\section*{Question}

Two electrons occupy two real orthonormal orbitals $r$ and $s$ above a fixed closed-shell core. The paired and open-shell singlets are
\begin{equation}
\Phi_0=\sqrt{\tfrac{n_r}{2}}\,|r\bar r\rangle-\sqrt{\tfrac{n_s}{2}}\,|s\bar s\rangle,\qquad
\Phi_1=\tfrac{1}{\sqrt2}\bigl(|r\bar s\rangle+|s\bar r\rangle\bigr),\qquad n_r+n_s=2 .
\label{states}
\end{equation}
A bar marks spin down, and $|p\bar q\rangle$ has the spin-up orbital first. The orbitals make the ensemble energy $w_0E_0+w_1E_1$ stationary, with $w_0,w_1>0$ and $w_0+w_1=1$. Derive the SSR(2,2) secular problem in two ways, find the conditions for an S$_0$/S$_1$ degeneracy, and apply the result to an ionic-covalent avoided crossing.

\textbf{Conventions.} The Hamiltonian is spin-free. The core enters through a constant, set to zero, and through the one-electron operator $h$. Integrals are in charge-cloud order, $(pq|tu)=\iint p(1)q(1)\,g(1,2)\,t(2)u(2)$, with a real, symmetric, multiplicative repulsion $g$. The Lagrange multipliers of state $k$ are
\begin{equation}
\lambda^{(k)}_{sr}=\tfrac12\Bigl\langle s\Big|\frac{\delta E_k}{\delta r}\Bigr\rangle,\qquad
\lambda^{(k)}_{rs}=\tfrac12\Bigl\langle r\Big|\frac{\delta E_k}{\delta s}\Bigr\rangle .
\label{lam}
\end{equation}
Stationarity under mixing of $r$ and $s$, with orthonormality kept, makes the ensemble multiplier matrix symmetric:
\begin{equation}
w_0\bigl(\lambda^{(0)}_{sr}-\lambda^{(0)}_{rs}\bigr)+w_1\bigl(\lambda^{(1)}_{sr}-\lambda^{(1)}_{rs}\bigr)=0 .
\label{stat}
\end{equation}

\textbf{Result to be shown.} With determinant energies $E_{r\bar r}$, $E_{s\bar s}$, $E_{r\bar s}$ and $E_{rs}$ (parallel spins),
\begin{equation}
\begin{pmatrix}E_0&\Delta\\ \Delta&E_1\end{pmatrix}
\begin{pmatrix}c_0\\c_1\end{pmatrix}=E\begin{pmatrix}c_0\\c_1\end{pmatrix},
\label{sec}
\end{equation}
\begin{equation}
E_0=\tfrac{n_r}{2}E_{r\bar r}+\tfrac{n_s}{2}E_{s\bar s}-\sqrt{n_rn_s}\,(E_{r\bar s}-E_{rs}),\qquad
E_1=2E_{r\bar s}-E_{rs},
\label{en}
\end{equation}
\begin{equation}
\Delta=\frac{\lambda^{(0)}_{sr}-\lambda^{(0)}_{rs}}{\sqrt{n_r}+\sqrt{n_s}}
=\frac{w_1}{w_0}\,\frac{\lambda^{(1)}_{rs}-\lambda^{(1)}_{sr}}{\sqrt{n_r}+\sqrt{n_s}} .
\label{coup}
\end{equation}
The coupling is thus proportional to the antisymmetric part of either state's own multipliers. These parts cancel in the ensemble sum, but need not vanish state by state.

\section*{First derivation: Slater--Condon rules}

\textbf{Energies.} Write $J_{pq}=(pp|qq)$ and $K=(rs|rs)$. The determinant energies are
\begin{equation}
E_{p\bar p}=2h_{pp}+J_{pp},\qquad E_{r\bar s}=h_{rr}+h_{ss}+J_{rs},\qquad E_{rs}=E_{r\bar s}-K .
\end{equation}
The determinants $|r\bar r\rangle$ and $|s\bar s\rangle$ differ in two spin orbitals, and their matrix element is $K$. The same holds for $|r\bar s\rangle$ and $|s\bar r\rangle$. Hence
\begin{equation}
E_0=\tfrac{n_r}{2}E_{r\bar r}+\tfrac{n_s}{2}E_{s\bar s}-\sqrt{n_rn_s}\,K,\qquad E_1=E_{r\bar s}+K .
\label{ints}
\end{equation}
Inserting $K=E_{r\bar s}-E_{rs}$ gives \eqref{en}.

\textbf{Coupling.} Let $g_r=(rr|rs)$ and $g_s=(ss|rs)$. Each determinant in $\Phi_1$ differs from $|r\bar r\rangle$ by one spin orbital, with matrix element $h_{rs}+g_r$. For $|s\bar s\rangle$ the element is $h_{rs}+g_s$. Therefore $\langle r\bar r|H|\Phi_1\rangle=\sqrt2\,(h_{rs}+g_r)$, $\langle s\bar s|H|\Phi_1\rangle=\sqrt2\,(h_{rs}+g_s)$, and
\begin{equation}
\Delta=\langle\Phi_0|H|\Phi_1\rangle=\sqrt{n_r}\,(h_{rs}+g_r)-\sqrt{n_s}\,(h_{rs}+g_s).
\label{direct}
\end{equation}

\textbf{Multipliers.} Differentiating \eqref{ints} with respect to each orbital and projecting on the other gives
\begin{align}
\lambda^{(0)}_{sr}&=n_r(h_{rs}+g_r)-\sqrt{n_rn_s}\,g_s, &
\lambda^{(0)}_{rs}&=n_s(h_{rs}+g_s)-\sqrt{n_rn_s}\,g_r,\\
\lambda^{(1)}_{sr}&=h_{rs}+2g_s, &
\lambda^{(1)}_{rs}&=h_{rs}+2g_r .
\label{l1}
\end{align}
The difference in the first line factorises:
\begin{align}
\lambda^{(0)}_{sr}-\lambda^{(0)}_{rs}
&=n_r(h_{rs}+g_r)-n_s(h_{rs}+g_s)+\sqrt{n_rn_s}\,(g_r-g_s)\notag\\
&=(\sqrt{n_r}+\sqrt{n_s})\bigl[\sqrt{n_r}(h_{rs}+g_r)-\sqrt{n_s}(h_{rs}+g_s)\bigr].
\end{align}
The bracket is $\Delta$ of \eqref{direct}. This proves the first form in \eqref{coup}, and \eqref{stat} turns it into the second.

\textbf{Fock form.} Let $\bar F_{rs}=h_{rs}+\tfrac12(g_r+g_s)$, the mean of the closed-shell Fock elements for $|r\bar r\rangle$ and $|s\bar s\rangle$. Equation \eqref{direct} becomes
\begin{equation}
\Delta=(\sqrt{n_r}-\sqrt{n_s})\bar F_{rs}+\tfrac12(\sqrt{n_r}+\sqrt{n_s})(g_r-g_s).
\end{equation}
From \eqref{coup} and \eqref{l1}, $g_r-g_s=w_0(\sqrt{n_r}+\sqrt{n_s})\Delta/(2w_1)$. With $(\sqrt{n_r}+\sqrt{n_s})^2=2+2\sqrt{n_rn_s}$,
\begin{equation}
\Bigl[1-\frac{w_0}{2w_1}\bigl(1+\sqrt{n_rn_s}\bigr)\Bigr]\Delta=(\sqrt{n_r}-\sqrt{n_s})\,\bar F_{rs}.
\label{fock}
\end{equation}

\textbf{Degeneracy.} The determinant of \eqref{sec} vanishes at
\begin{equation}
E_\pm=\tfrac12(E_0+E_1)\pm\tfrac12\sqrt{(E_0-E_1)^2+4\Delta^2}.
\label{roots}
\end{equation}
The radicand is a sum of two squares, so $E_+=E_-$ requires both $E_0=E_1$ and $\Delta=0$.

\section*{Second derivation: rotation of two-electron functions}

\textbf{Energies.} Singlets have symmetric spatial functions. Write $pq$ for $p(1)q(2)$. Then
\begin{equation}
\Phi_0=\tfrac{1}{\sqrt2}\bigl(\sqrt{n_r}\,rr-\sqrt{n_s}\,ss\bigr),\qquad
\Phi_1=\tfrac1{\sqrt2}(rs+sr),\qquad T=\tfrac1{\sqrt2}(rs-sr),
\end{equation}
where $T$ is the triplet function. The determinant $|r\bar s\rangle$ is an equal-weight superposition of the singlet $\Phi_1$ and the triplet component with $M_S=0$. A spin-free $H$ does not mix them, so $E_{r\bar s}=\tfrac12(E_1+E_T)$. Because $E_T=E_{rs}$, the open-shell energy is $E_1=2E_{r\bar s}-E_{rs}$.

For the paired state the cross element $\langle rr|H|ss\rangle$ is needed. Its one-electron part vanishes by orthogonality, as does that of $\langle rs|H|sr\rangle$. The two repulsion integrands are the same function $r(1)s(1)\,g\,r(2)s(2)$. Hence
\begin{equation}
\langle rr|H|ss\rangle=\langle rs|H|sr\rangle=\tfrac12(E_1-E_T)=E_{r\bar s}-E_{rs},
\end{equation}
and the expectation value of $H$ in $\Phi_0$ is $E_0$ of \eqref{en}.

\textbf{Coupling.} Rotate the orbitals by an angle $\theta$, so that at $\theta=0$ one has $dr/d\theta=s$ and $ds/d\theta=-r$. With $n_r$ and $n_s$ held fixed,
\begin{equation}
\frac{d\Phi_0}{d\theta}=\tfrac1{\sqrt2}\bigl[\sqrt{n_r}(sr+rs)+\sqrt{n_s}(rs+sr)\bigr]
=(\sqrt{n_r}+\sqrt{n_s})\,\Phi_1 .
\end{equation}
The rotation carries the paired state towards the open-shell state. Since $H$ is real and symmetric,
\begin{equation}
\frac{dE_0}{d\theta}=2\Bigl\langle\frac{d\Phi_0}{d\theta}\Big|H\Big|\Phi_0\Bigr\rangle=2(\sqrt{n_r}+\sqrt{n_s})\,\Delta .
\label{rot}
\end{equation}
The chain rule with \eqref{lam} gives, for either state,
\begin{equation}
\frac{dE_k}{d\theta}=2\bigl(\lambda^{(k)}_{sr}-\lambda^{(k)}_{rs}\bigr).
\end{equation}
For $k=0$ this and \eqref{rot} yield the first form of \eqref{coup}. Ensemble stationarity reads $w_0\,dE_0/d\theta=-w_1\,dE_1/d\theta$, which yields the second.

\textbf{Degeneracy.} Projecting $H$ on the orthonormal pair $\Phi_0,\Phi_1$ gives \eqref{sec}. A real symmetric two-by-two matrix with a double eigenvalue $E$ is diagonalised by an orthogonal matrix $O$ and equals $O(E\,\mathbf 1)O^{\mathsf T}=E\,\mathbf 1$. Its diagonal elements are then equal and its off-diagonal element is zero, which are again the two conditions.

\section*{Consequence for crossings}

Let the matrix elements be smooth functions of $M$ parameters, and let $\mathbf q$ be the displacement from a degeneracy. To first order $E_1-E_0=\mathbf a\cdot\mathbf q$ and $\Delta=\mathbf b\cdot\mathbf q$, so
\begin{equation}
E_+-E_-=\sqrt{(\mathbf a\cdot\mathbf q)^2+4(\mathbf b\cdot\mathbf q)^2}.
\end{equation}
If $\mathbf a$ and $\mathbf b$ are linearly independent, the gap opens linearly in every direction of the plane they span. The crossing is a cone, and the degeneracy set has dimension $M-2$.

Compare a closed-shell linear-response calculation in Tamm--Dancoff form, restricted to the excitation $r\to s$. It gives S$_1$ as the reference energy plus $\omega$. The response matrix contains the excitation but not the reference, so no coupling $\Delta$ appears and degeneracy is the single equation $\omega=0$. Where this is met with a non-zero gradient of $\omega$, the degeneracy set has dimension $M-1$ and the crossing is not a cone.

\section*{What each route assumes}

\textbf{Both routes} assume a spin-free Hamiltonian, real orbitals, a fixed core, determinant energies that are expectation values of one Hamiltonian, and ensemble stationarity under the $r$--$s$ rotation. Stationarity enters the second form of \eqref{coup} and \eqref{fock}, but not \eqref{direct}. Neither route needs $n_r$ to be optimal.

\textbf{The first route} also assumes that $H$ consists of one- and two-electron terms, since it evaluates every element by integrals. In return it gives the explicit coupling \eqref{direct} and the Fock form \eqref{fock}.

\textbf{The second route} needs the multiplicative pair repulsion for the energy $E_0$ alone. Its coupling step requires a real symmetric $H$ that stays fixed while the orbitals rotate.

If the determinant energies are instead taken from a density functional, they are not expectation values of one Hamiltonian. Equations \eqref{en} and \eqref{coup} can then be adopted as definitions of a secular matrix, but neither derivation proves them.

\section*{Application: a model pair of interface defects}

Two dangling-bond orbitals, $a$ (upper) and $b$ (lower), at a model silicon/gate-oxide interface share two electrons. The assumed parameters are an on-site repulsion $U=1$ eV and a hopping element $-t$ with $t=0.2$ eV; repulsion between the sites is set to zero. The site energies are $\pm\delta/2$. Near $\delta=U$ the ionic configuration $bb$ and the covalent singlet of $a$ and $b$ come close in energy.

With $r=b\cos\theta+a\sin\theta$ and $s=a\cos\theta-b\sin\theta$,
\begin{gather}
h_{rr}=-h_{ss}=-\tfrac{\delta}{2}\cos2\theta-t\sin2\theta,\qquad
h_{rs}=\tfrac{\delta}{2}\sin2\theta-t\cos2\theta,\\
J_{rs}=K=\tfrac U2\sin^22\theta,\qquad J_{rr}=J_{ss}=U-K,\qquad g_s=-g_r=\tfrac U4\sin4\theta .
\end{gather}
Minimising $E_0$ over the occupations gives
\begin{equation}
n_s=1+\frac{2h_{rr}}{\sqrt{4h_{rr}^2+K^2}},\qquad
E_0=U-K-\sqrt{4h_{rr}^2+K^2},\qquad E_1=U\sin^22\theta .
\end{equation}
For $w_0=w_1$ the angle solves $d(E_0+E_1)/d\theta=0$. Equations \eqref{direct} and \eqref{roots} then give the following values, with energies in eV.

\begin{center}
\begin{tabular}{ccccccc}
$\delta$ & $\sqrt{n_s}$ & $E_0$ & $E_1$ & $\Delta$ & $E_-$ & $E_+$\\ \hline
$0.7$ & $0.0257$ & $0.196$ & $0.056$ & $-0.320$ & $-0.202$ & $0.454$\\
$0.9$ & $0.0163$ & $0.013$ & $0.044$ & $-0.288$ & $-0.260$ & $0.317$\\
$1.1$ & $0.0110$ & $-0.174$ & $0.036$ & $-0.262$ & $-0.351$ & $0.213$
\end{tabular}
\end{center}

The difference $E_0-E_1$ changes sign between the first two rows. The coupling keeps the eigenvalues apart, with a gap of $0.577$ eV in the second row.

The diagonal energies $E_0$ and $E_1$ cross as $\delta$ is varied, whereas the eigenvalues $E_-$ (lower) and $E_+$ (upper) stay apart. All four are plotted for $U=1$ eV, $t=0.2$ eV and $w_0=w_1$, with the orbitals and occupations determined anew at each $\delta$.

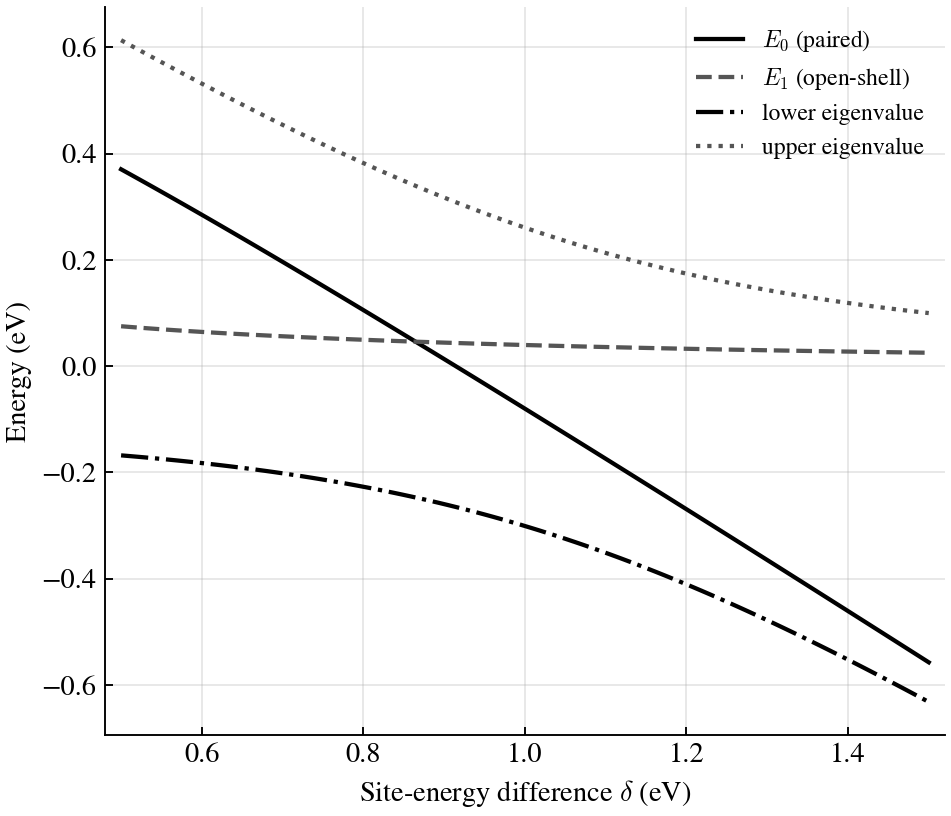

\textbf{Check against the full singlet problem.} In the basis $aa$, $(ab+ba)/\sqrt2$, $bb$,
\begin{equation}
H=\begin{pmatrix}U+\delta&-\sqrt2t&0\\-\sqrt2t&0&-\sqrt2t\\0&-\sqrt2t&U-\delta\end{pmatrix}.
\label{full}
\end{equation}
The singlet left out of \eqref{sec} is $\Phi_2=(\sqrt{n_s}\,rr+\sqrt{n_r}\,ss)/\sqrt2$. Changing the occupations moves $\Phi_0$ along $\Phi_2$, so optimal occupations imply $\langle\Phi_0|H|\Phi_2\rangle=0$. The trace $E_0+E_1+E_2$ does not depend on $\theta$, and $d\Phi_2/d\theta=(\sqrt{n_s}-\sqrt{n_r})\Phi_1$. For equal weights, stationarity therefore gives $(\sqrt{n_r}-\sqrt{n_s})\langle\Phi_1|H|\Phi_2\rangle=0$. When $n_r\ne n_s$, $\Phi_2$ decouples and $E_\pm$ are eigenvalues of \eqref{full}. In all three rows they are its two lowest.

\textbf{The cone.} For $t\ne0$, an eigenvector of \eqref{full} whose first component is zero vanishes entirely, by its first two rows. A double eigenvalue would admit a non-zero eigenvector of this kind, so none exists: varying $\delta$ alone gives an avoided crossing. At $t=0$ and $\delta=U$ the two lowest levels coincide. The state $aa$ lies higher there by $U+\delta$ and contributes around that point at order $t^2$, so to first order
\begin{equation}
E_+-E_-=\sqrt{(U-\delta)^2+8t^2}.
\end{equation}
This is a cone in the plane of $\delta$ and $t$, with one parameter for each degeneracy condition.